# Infeed lag and spark-out of a compliant grinder: limits and scaling

## Model and sign conventions

I count the commanded depth $u$ and the ground depth $g$ positive into the wafer, both from first contact. The unremoved thickness is $e=u-g$. My premises are:

- The loop is a linear spring of stiffness $k$ without inertia, so the normal force is $F=ke$.
- Removal rate means thickness per time, and $F=B\,\dot g$ with constant $B$ (unit N s/m).
- The feed $\dot u=f$ starts at $e=0$, runs for a time $T$, and then stops.

Eliminating $F$ gives $\dot g=ke/B$, hence

$$\dot e=\dot u-\frac{e}{\tau},\qquad \tau=\frac{B}{k}.$$

During feed, $e(t)=f\tau(1-e^{-t/\tau})$, where the $e$ with an exponent is Euler's number. For $T\gg\tau$ this reaches the steady lag $fB/k$. With $s$ the time since the feed stopped and $\theta=T/\tau=kT/B$,

$$e(s)=e_T\,e^{-s/\tau},\qquad e_T=f\tau\,(1-e^{-\theta}).$$

After a long feed this becomes $(fB/k)\,e^{-ks/B}$.

## Dimensional analysis

I take force, length and time as base dimensions. Then $f$, $B$ and $k$ are dimensionally independent, and they set three scales: the time $B/k$, the length $fB/k$ and the force $fB$. The lag at feed stop must therefore have the form $e_T=(fB/k)\,\Phi(\theta)$, and the model supplies $\Phi=1-e^{-\theta}$.

A thickness tolerance $\varepsilon$ adds one group, $\varepsilon/(f\tau)$. For $\varepsilon<e_T$ the spark-out time is

$$t_s=\tau\ln\frac{e_T}{\varepsilon}.$$

For $\varepsilon\ge e_T$ it is zero.

## Short and long feed

**Small $\theta$: soft loop, large $B$ or short feed.** Expanding the exponential,

$$e_T\simeq fT\left(1-\frac{\theta}{2}\right),\qquad t_s\simeq\tau\ln\frac{fT}{\varepsilon}-\frac{T}{2}.$$

Nearly all of the commanded depth is stored in the spring. The correction $-T/2$ does not depend on stiffness: the decay runs as if the full depth had been applied at mid-feed.

**Large $\theta$: stiff loop, small $B$ or long feed.** Here $\ln(1-e^{-\theta})\simeq-e^{-\theta}$, so

$$t_s\simeq\tau\left(\ln\frac{f\tau}{\varepsilon}-e^{-\theta}\right).$$

The leading lags $fT$ and $f\tau$ meet at $\theta=1$, which I take as the crossover. There $e_T$ is $1-1/e$ times either of them.

## Where spark-out vanishes

**Feed and tolerance.** At fixed $T$, $e_T$ is proportional to $f$. Spark-out starts at $f_c=\varepsilon/[\tau(1-e^{-\theta})]$, and above it $t_s=\tau\ln(f/f_c)$. With $\delta=f/f_c-1$,

$$t_s\simeq\tau\left(\delta-\frac{\delta^2}{2}\right)\quad(\delta\ll1).$$

Far above $f_c$ the growth is logarithmic. Tightening $\varepsilon$ tenfold costs a further $\tau\ln10$, provided spark-out was already needed.

**Stiffness.** Setting $e_T=\varepsilon$ gives $\theta_c=(fT/\varepsilon)(1-e^{-\theta_c})$. For $fT\gg\varepsilon$ the nonzero root is $\theta_c\simeq fT/\varepsilon$, so $k_c\simeq fB/\varepsilon$. In the long-feed regime below $k_c$,

$$t_s\simeq\frac{B}{k}\ln\frac{k_c}{k},\qquad \frac{d\ln t_s}{d\ln k}=-1-\frac{1}{\ln(k_c/k)}.$$

Softening the loop thus lengthens spark-out faster than $1/k$, because both the time constant and the initial lag grow. Close to $k_c$, with $\eta=1-k/k_c$, I get $t_s\simeq(\varepsilon/f)(\eta+3\eta^2/2)$.

**Feed time.** For $\varepsilon<f\tau$, spark-out is needed once $T$ exceeds

$$T_c=-\tau\ln\left(1-\frac{\varepsilon}{f\tau}\right)\simeq\frac{\varepsilon}{f}\left(1+\frac{\varepsilon}{2f\tau}\right),$$

where the last form holds for $\varepsilon\ll f\tau$.

## Fixed depth: does faster feed help?

Now I hold the commanded depth $D=fT$ fixed and vary $f$. While $e_T>\varepsilon$, feed plus spark-out takes

$$t_{\rm tot}=T+t_s=\tau\ln\left[\frac{D}{\varepsilon}\,\frac{e^{\theta}-1}{\theta}\right].$$

Its slope is $dt_{\rm tot}/dT=1/(1-e^{-\theta})-1/\theta$. This is positive because $1-e^{-\theta}<\theta$, so faster feed does shorten the cycle. The gain is bounded: for $T\ll\tau$,

$$t_{\rm tot}\simeq\tau\ln\frac{D}{\varepsilon}+\frac{T}{2}.$$

The first term is a floor set by $\tau$ and the ratio $D/\varepsilon$. The price is force: $F_T=ke_T=kD(1-e^{-\theta})/\theta$ rises towards $kD$ as the feed time shrinks.

## Numbers for a sapphire wafer on a soft spindle

The wafer diameter is $d=$ 100 mm. I let the force per wafer area be $b$ times the removal rate, so $B=\pi b d^2/4$, and at fixed $b$ and $k$ the time constant scales as $d^2$. I use an assumed $b=$ 0.05 MPa s/µm and an assumed loop stiffness $k=$ 20 N/µm. The chosen conditions are $f=$ 0.5 µm/s, $T=$ 60 s and $\varepsilon=$ 0.1 µm. The times, lags and forces below belong to this model.

| Quantity | Value |
|---|---|
| $B$ | 393 N s/µm |
| $\tau$ | 19.6 s |
| $\theta$ | 3.06 |
| steady lag $fB/k$ | 9.82 µm |
| lag at feed stop $e_T$ | 9.36 µm |
| force at feed stop | 187 N |
| spark-out time $t_s$ | 89.1 s |
| total time | 149 s |
| floor $\tau\ln(D/\varepsilon)$ | 112 s |
| force limit $kD$ | 600 N |

The setting lies on the long-feed side, $\theta>1$. The long-feed formula with its correction gives $t_s=$ 89.1 s, and the short-feed one gives 82.0 s. The former is closer to the full result. A tenfold tighter tolerance adds 45.2 s.

The lag at feed stop $e_T$ is plotted against the loop stiffness $k$, together with its two leading limits, for fixed $B=$ 393 N s/µm, $f=$ 0.5 µm/s and $T=$ 60 s. It follows $fT$ for a soft loop and $f\tau$ for a stiff one, and the two limits meet at $k=$ 6.54 N/µm. At $k=$ 1960 N/µm the lag has fallen to the tolerance $\varepsilon=$ 0.1 µm, and no spark-out is needed beyond that stiffness.

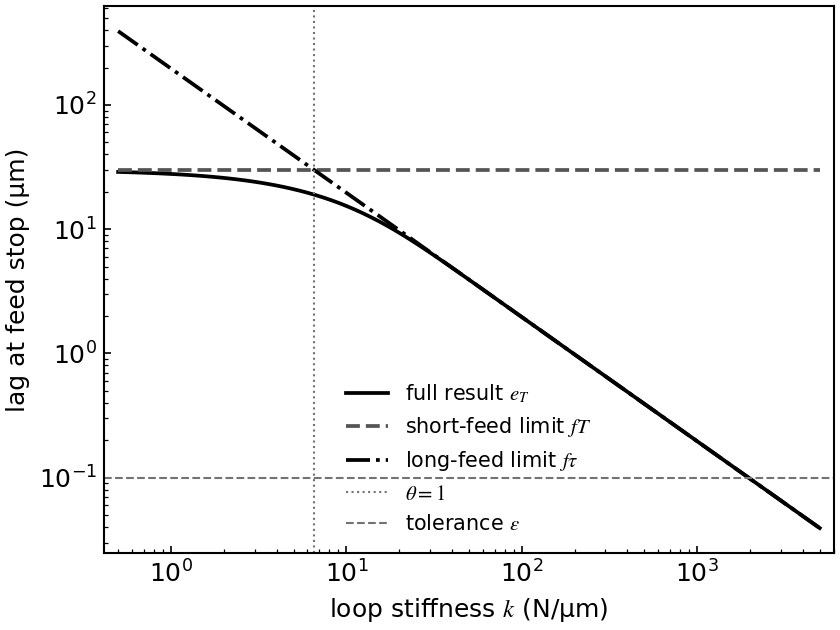

Varying one parameter at a time from this point, with $T$ held fixed unless it is the one varied, I find these boundaries:

| Varied | Crossover $\theta=1$ | Spark-out vanishes |
|---|---|---|
| $k$ | 6.54 N/µm | above 1960 N/µm |
| $B$ | 1200 N s/µm | below 4 N s/µm |
| $d$ | 175 mm | below 10.1 mm |
| $T$ | 19.6 s | below 0.201 s |
| $f$ | none, $\theta$ is independent of $f$ | below 5.34 nm/s |
| $\varepsilon$ | none, $\theta$ is independent of $\varepsilon$ | above 9.36 µm |

At fixed depth $D=$ 30 µm, the crossover feed is $D/\tau=$ 1.53 µm/s.

## Does the sapphire itself act as a spring?

I take a c-plane wafer of thickness $H=$ 650 µm under uniform pressure, with no lateral strain. Its stiffness is $k_w=C_{33}\pi d^2/(4H)$. Two springs in series give $1/k'=1/k+1/k_w$, so

$$\tau'=\frac{B}{k'}=\tau\left(1+\frac{k}{k_w}\right).$$

With $C_{33}=$ 500.9 GPa (compiled value, Oses 2018), $k/k_w=$ 3.30 × 10⁻⁶. Under this loading the wafer's compression changes $\tau$ by less than one part in ten thousand, and the assumed machine loop sets the lag. The two compliances would be equal at $k=k_w=$ 6.05 × 10⁶ N/µm.